Four-probe resistance of an anisotropic surface with a rotated square of contacts

1. Premises and conventions

Four probes touch a conducting surface at the corners of a square. A current is driven between two neighbouring corners, and the voltage is read between the other two. We derive the ratio of this voltage to the current as a function of the orientation of the square, and then invert it to obtain both principal conductances of the surface. The results hold under four premises.

(a) The conductor is a homogeneous sheet of zero thickness that fills the whole plane. No current passes between the sheet and its substrate.

(b) The current is steady, and the response is linear and local. The sheet current density j, a current per unit width, is related to the potential V by j = −σ∇V. There is no magnetic field or magnetic order, and time-reversal symmetry is unbroken. The tensor σ is then symmetric by Onsager's reciprocity relation, and we take it to be positive definite. It therefore has two perpendicular principal axes, which we choose as x and y:

jx = −σx ∂V/∂x,  jy = −σy ∂V/∂y.  (1)

The principal sheet conductances σx and σy are positive and are measured in siemens.

(c) The contacts are points. The two voltage probes draw no current, and each reads the potential of the sheet at its own position.

(d) When the current that enters at one probe leaves at another, the potential stays bounded at large distance.

The probes are numbered 1 to 4. A conventional current I enters the sheet at probe 1 and leaves at probe 2. The four-probe resistance is defined as

R = (V4 − V3)/I,  (2)

where V3 and V4 are the potentials at probes 3 and 4. Angles are measured counterclockwise from the x axis, in radians, and ln is the natural logarithm. The geometric mean of the principal conductances is written

σm = √(σx σy).

2. The potential of one point contact

Let a current I enter at the origin. In the steady state, conservation of charge requires the divergence of j to equal the current injected per unit area, ∇·j = I δ(x)δ(y), where δ is the Dirac delta function. The conductances do not depend on position, so inserting (1) gives

σx ∂²V/∂x² + σy ∂²V/∂y² = −I δ(x)δ(y).  (3)

The two coefficients on the left are removed by the change of variables

X = x/√σx,  Y = y/√σy.

By the chain rule σx ∂²/∂x² = ∂²/∂X² and σy ∂²/∂y² = ∂²/∂Y². The rule δ(bX) = δ(X)/b for a positive constant b gives δ(x)δ(y) = δ(X)δ(Y)/σm. Equation (3) becomes

∂²V/∂X² + ∂²V/∂Y² = −(I/σm) δ(X)δ(Y).  (4)

This is the equation of an isotropic sheet of conductance σm. Distance from the origin in the scaled plane is

ρ = √(X² + Y²) = √(x²/σx + y²/σy).  (5)

We seek a solution of (4) that is a function of ρ. Integrate (4) over a disc of radius ρ about the origin of the scaled plane. By the divergence theorem the left side is the circumference times the radial derivative, so

2πρ dV/dρ = −I/σm.

One integration gives

V = −[I/(2πσm)] ln(ρ/ρ0),  (6)

where the constant ρ0 fixes the zero of the potential. In the physical plane the equipotentials are ellipses whose semi-axes along x and y are in the ratio √σx : √σy.

A vector of physical length ℓ and direction θ has the components ℓ cos θ and ℓ sin θ. By (5) its scaled length obeys

ρ² = ℓ² Q(θ),  Q(θ) = cos²θ/σx + sin²θ/σy.  (7)

The function Q is positive and has period π.

The prefactor in (6) can be confirmed in the physical plane. Differentiating (6) and using (1) gives

jx = I x/(2πσm ρ²),  jy = I y/(2πσm ρ²).

The current thus flows along straight lines out of the contact, with magnitude I/[2πσm ℓ Q(θ)] at distance ℓ. The current through a circle of radius ℓ is I/(2πσm) times the integral of 1/Q over a full turn. The four quadrants contribute equally, and the substitution u = tan θ gives

∫ dθ/Q(θ) (from 0 to 2π) = 4 ∫ du/(1/σx + u²/σy) (from 0 to ∞) = 2πσm.

The current through the circle is therefore I, whatever its radius.

3. Four contacts at arbitrary positions

Equation (3) is linear, so the potential of a source I at probe 1 and a source −I at probe 2 is the sum of two terms of the form (6). Let ρ1 and ρ2 be the scaled distances of a point from these two probes. The constant ρ0 cancels in the sum, leaving

V = [I/(2πσm)] ln(ρ2/ρ1).  (8)

Far from the probes ρ2/ρ1 tends to 1 and V tends to zero, so premise (d) is met. Any other bounded solution with the same sources differs from (8) by a function that is harmonic and bounded in the whole scaled plane. By Liouville's theorem such a function is a constant, and a constant drops out of (2).

Write ρmn for the scaled distance between probes m and n. Evaluating (8) at the voltage probes gives

V4 = [I/(2πσm)] ln(ρ24/ρ14),  V3 = [I/(2πσm)] ln(ρ23/ρ13).

We subtract, divide by I and use ln z = (1/2) ln z² to obtain

R = [1/(4πσm)] ln[ρ13² ρ24²/(ρ14² ρ23²)].  (9)

Suppose first that the four probes lie on one straight line of direction θ. By (7) each of the four squared distances in (9) then contains the same factor Q(θ), which cancels. For equal spacings in the order 1, 4, 3, 2, the distances 13 and 24 are twice the distances 14 and 23, the argument of the logarithm is 16, and

Rline = ln 2/(πσm).  (10)

Rotating a collinear array therefore leaves its reading unchanged. It measures the product σx σy and cannot separate the two factors. To separate them, the vectors that join the current probes to the voltage probes must point in different directions.

4. The rotated square

Place the probes at the corners of a square of side a, numbered counterclockwise. The current edge runs from probe 1 to probe 2 and makes the angle t with the x axis. The unit vectors along this edge and perpendicular to it are

e = (cos t, sin t),  n = (−sin t, cos t),

and the positions of the probes are

r1 = 0,  r2 = a e,  r3 = a(e + n),  r4 = a n.

Probe 4 is thus the neighbour of probe 1, and probe 3 is the neighbour of probe 2. Equation (9) needs the scaled lengths of two sides and of the two diagonals.

The sides are r4 − r1 = r3 − r2 = a(−sin t, cos t). By (5),

ρ14² = ρ23² = a² E,  E = sin²t/σx + cos²t/σy.  (11)

The diagonals are

r3 − r1 = a(cos t − sin t, cos t + sin t),
r4 − r2 = a(−cos t − sin t, cos t − sin t).

Since (cos t ± sin t)² = 1 ± sin 2t, their squared scaled lengths are

ρ13² = a²[(1 − sin 2t)/σx + (1 + sin 2t)/σy],
ρ24² = a²[(1 + sin 2t)/σx + (1 − sin 2t)/σy].

Collecting the terms with and without sin 2t puts them in the form

ρ13² = a²[(1/σx + 1/σy) − (1/σx − 1/σy) sin 2t],
ρ24² = a²[(1/σx + 1/σy) + (1/σx − 1/σy) sin 2t].

Their product is a difference of two squares:

ρ13² ρ24² = a⁴ P,  P = (1/σx + 1/σy)² − (1/σx − 1/σy)² sin²2t.  (12)

When (11) and (12) are inserted in (9), the factor a⁴ cancels between numerator and denominator. The resistance of the rotated square is

R(t) = ln(P/E²)/[4π√(σx σy)].  (13)

Both E and P are positive, since they are built from squared lengths of nonzero vectors, so the logarithm is defined at every angle.

The result does not depend on the side of the square. Both P and E are even in t and have period π, so the interval from 0 to π/2 contains the whole angular dependence. Replacing t by t + π/2 leaves P unchanged and interchanges sin²t and cos²t in E, which is the same as interchanging σx and σy.

For an isotropic sheet, with σx = σy = σ0, we have P = 4/σ0² and E = 1/σ0. Then (13) reduces to

Riso = ln 2/(2πσ0),  (14)

which is independent of t and is half the collinear value (10).

5. Recovering the principal conductances

From here on we label the axes so that σx ≥ σy, and define the anisotropy ratio k = σx/σy ≥ 1. Let Rx = R(0) and Ry = R(π/2) be the readings with the current edge along x and along y. At both angles sin 2t vanishes, so √P = 1/σx + 1/σy. The quantity E equals 1/σy at t = 0 and 1/σx at t = π/2. Hence

Rx = ln(1 + 1/k)/(2πσm),  Ry = ln(1 + k)/(2πσm).  (15)

Both are positive, and Ry exceeds Rx when k > 1. Exponentiating gives

exp(−2πσm Rx) = k/(1 + k),  exp(−2πσm Ry) = 1/(1 + k).

The sum of these two expressions is free of k:

exp(−2πσm Rx) + exp(−2πσm Ry) = 1.  (16)

For given positive Rx and Ry, the left side of (16) falls continuously and strictly from 2 to 0 as σm increases from zero to infinity. The equation therefore has one root, and this root is the mean conductance. The quotient of the same two expressions then gives the anisotropy ratio, and the definitions of σm and k give the conductances:

k = exp[2πσm(Ry − Rx)],  σx = σm√k,  σy = σm/√k.  (17)

The mean conductance also follows from a full rotation, without knowledge of the principal directions. The diagonals have length a√2 and directions t + π/4 and t + 3π/4, while the sides 14 and 23 have length a and direction t + π/2. Using (7) in (9) gives

4πσm R(t) = ln 4 + ln Q(t + π/4) + ln Q(t + 3π/4) − 2 ln Q(t + π/2).

The average of a periodic function over its period is unchanged by a shift of its argument. The three terms containing Q therefore cancel when t is averaged from 0 to π, leaving

⟨R⟩ = ln 2/(2πσm).  (18)

The angular mean is thus the reading of an isotropic sheet of conductance σm, for every value of k.

6. Extrema and sign of the resistance

To use (15) with unknown principal directions, we must identify them on the curve R(t). Define

S = 1/σx + 1/σy,  η = (σx − σy)/(σx + σy) = (k − 1)/(k + 1),

and take k > 1, so that 0 < η < 1. Then 1/σy − 1/σx = ηS. The half-angle formulas turn (11) and (12) into

E = (S/2)(1 + η cos 2t),  P = S²(1 − η² sin²2t).

With the abbreviations w = η cos 2t and q = 1 − η² = 4k/(1 + k)², the argument of the logarithm in (13) is

P/E² = 4(q + w²)/(1 + w)².  (19)

As t goes from 0 to π/2, w falls from η to −η. Differentiation gives

d ln(P/E²)/dw = 2w/(q + w²) − 2/(1 + w) = 2(w − q)/[(q + w²)(1 + w)].

The denominator is positive, so R decreases with w for w < q and increases with w for w > q. There are two cases.

If η ≤ q, then w does not exceed q at any angle, and R rises monotonically from Rx to Ry as t goes from 0 to π/2. In terms of k the condition reads k² − 4k − 1 ≤ 0, that is,

k ≤ 2 + √5 ≈ 4.24.

If k is larger than this, w passes through q. The resistance first falls from Rx, reaches a minimum at the angle t0 given by cos 2t0 = q/η, and then rises to Ry. Setting w = q in (19) gives

Rmin = ln[4q/(1 + q)]/(4πσm).  (20)

In both cases the largest value lies at an end of the interval, and (15) shows that it is Ry. The highest maximum of R(t) therefore marks the orientation in which the current edge lies along the axis of lower conductance. The reading Rx is taken a quarter turn away from it.

The minimum (20) is negative when 4q < 1 + q, or q < 1/3. This is equivalent to k² − 10k + 1 > 0, and for k > 1 to

k > 5 + 2√6 ≈ 9.90.

Above this ratio the voltage V4 − V3 is opposite in sign to the current over a range of angles about t0. The dissipation per unit area, jx²/σx + jy²/σy, remains non-negative: the voltage in (2) is not taken between the terminals that carry the current, so I²R is not the dissipated power.

The plot below shows the resistance (13) over a quarter turn for five anisotropy ratios at fixed σm, in units of the angular mean (18). The isotropic sheet gives a constant, and for k = 2 and k = 2 + √5 the reading rises monotonically from Rx to Ry. At k = 5 + 2√6 the curve has a minimum that just touches zero, and at k = 20 it is negative over a range of angles, while the largest value remains at t = π/2.

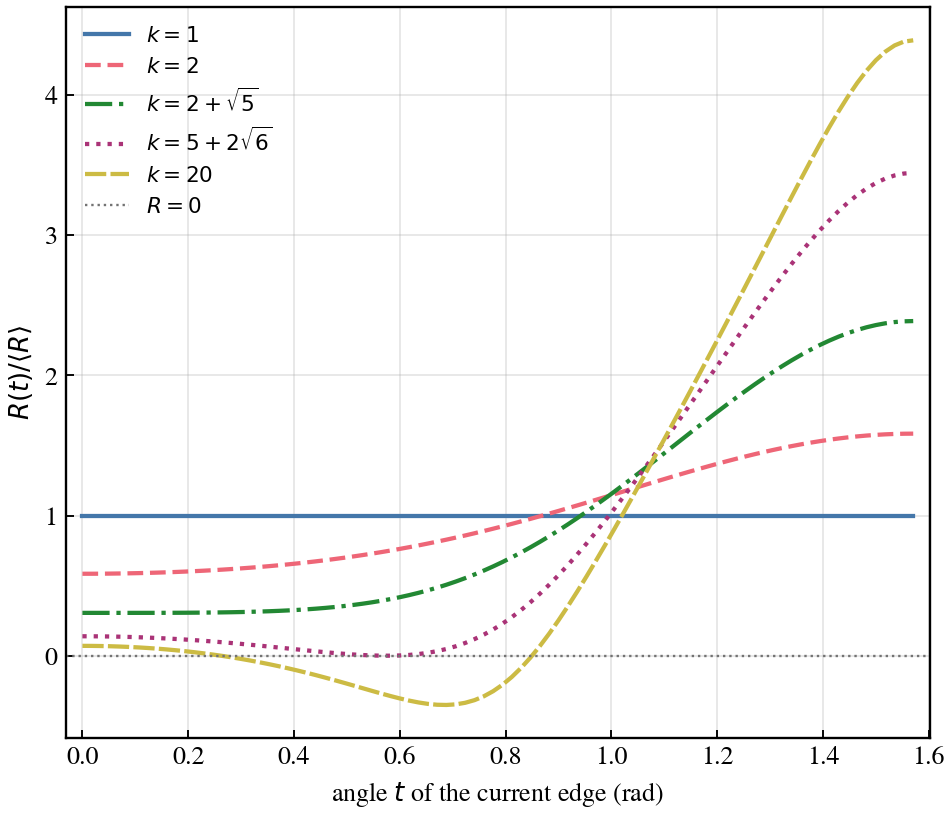

7. Numerical illustration: a model of stepped Si(111)-7×7

We model a single-domain stepped Si(111)-7×7 surface as a periodic array of terraces of width d, separated by straight steps that all run along x. Each terrace is assumed to be an isotropic sheet of conductance σt. Each step is assumed to carry no current along its length and to have a conductance g per unit length for current that crosses it, so that the potential drops by jy/g at the step. The substrate is taken to be insulating, as premise (a) requires. We take the square to span many terraces, and replace the array by the homogeneous sheet that carries the same mean current in the same mean field.

A uniform field along x drives no current across the steps, so the conductance in this direction is that of the terraces. A steady current along y has the same density jy on the terraces and at the steps. The potential drop over one period is then jy d/σt + jy/g, and division by d gives the mean field. In both cases the mean current is parallel to the mean field, so x and y are the principal axes, with

σx = σt,  1/σy = 1/σt + 1/(g d).  (21)

Solving the second relation for the step conductance gives

g = σx σy/[d(σx − σy)].  (22)

We assume σt = 10 µS, g = 100 S/m and d = 40 nm. These are parameters of the model, and the numbers that follow are the model's. A square of side a = 10 µm is 250 terrace widths across. Equation (21) gives

σx = 10 µS,  σy = 2.86 µS,  σm = 5.35 µS,  k = 3.50.

This ratio is below 2 + √5, so R is positive and rises monotonically between t = 0 and t = π/2. Equations (11) to (13) give the following values, where t is the angle between the current edge and the steps.

t         P/E²       R (kΩ)
0         1.65       7.48
π/12      1.68       7.75
π/6       1.88       9.42
π/4       2.77       15.1
π/3       5.89       26.4
5π/12     13.7       39.0
π/2       20.25      44.8

The angular mean (18) is 20.6 kΩ. An equally spaced collinear array on the same sheet reads 41.3 kΩ in every direction, by (10), whereas the reading of the square changes by a factor of 5.98 in a quarter turn.

Applying the isotropic formula (14) separately to Rx and Ry would give 14.7 µS and 2.46 µS. The first is larger than σx and the second is smaller than σy, so these two numbers are not the principal conductances.

The inversion of section 5 starts from the same pair of readings, Rx = 7.48 kΩ with the current edge along the steps and Ry = 44.8 kΩ with it across them. The root of (16) is σm = 5.35 µS, and (17) gives k = 3.50, σx = 10 µS and σy = 2.86 µS. With the terrace width known, (21) and (22) return the terrace conductance σt = 10 µS and the step conductance g = 100 S/m of the model.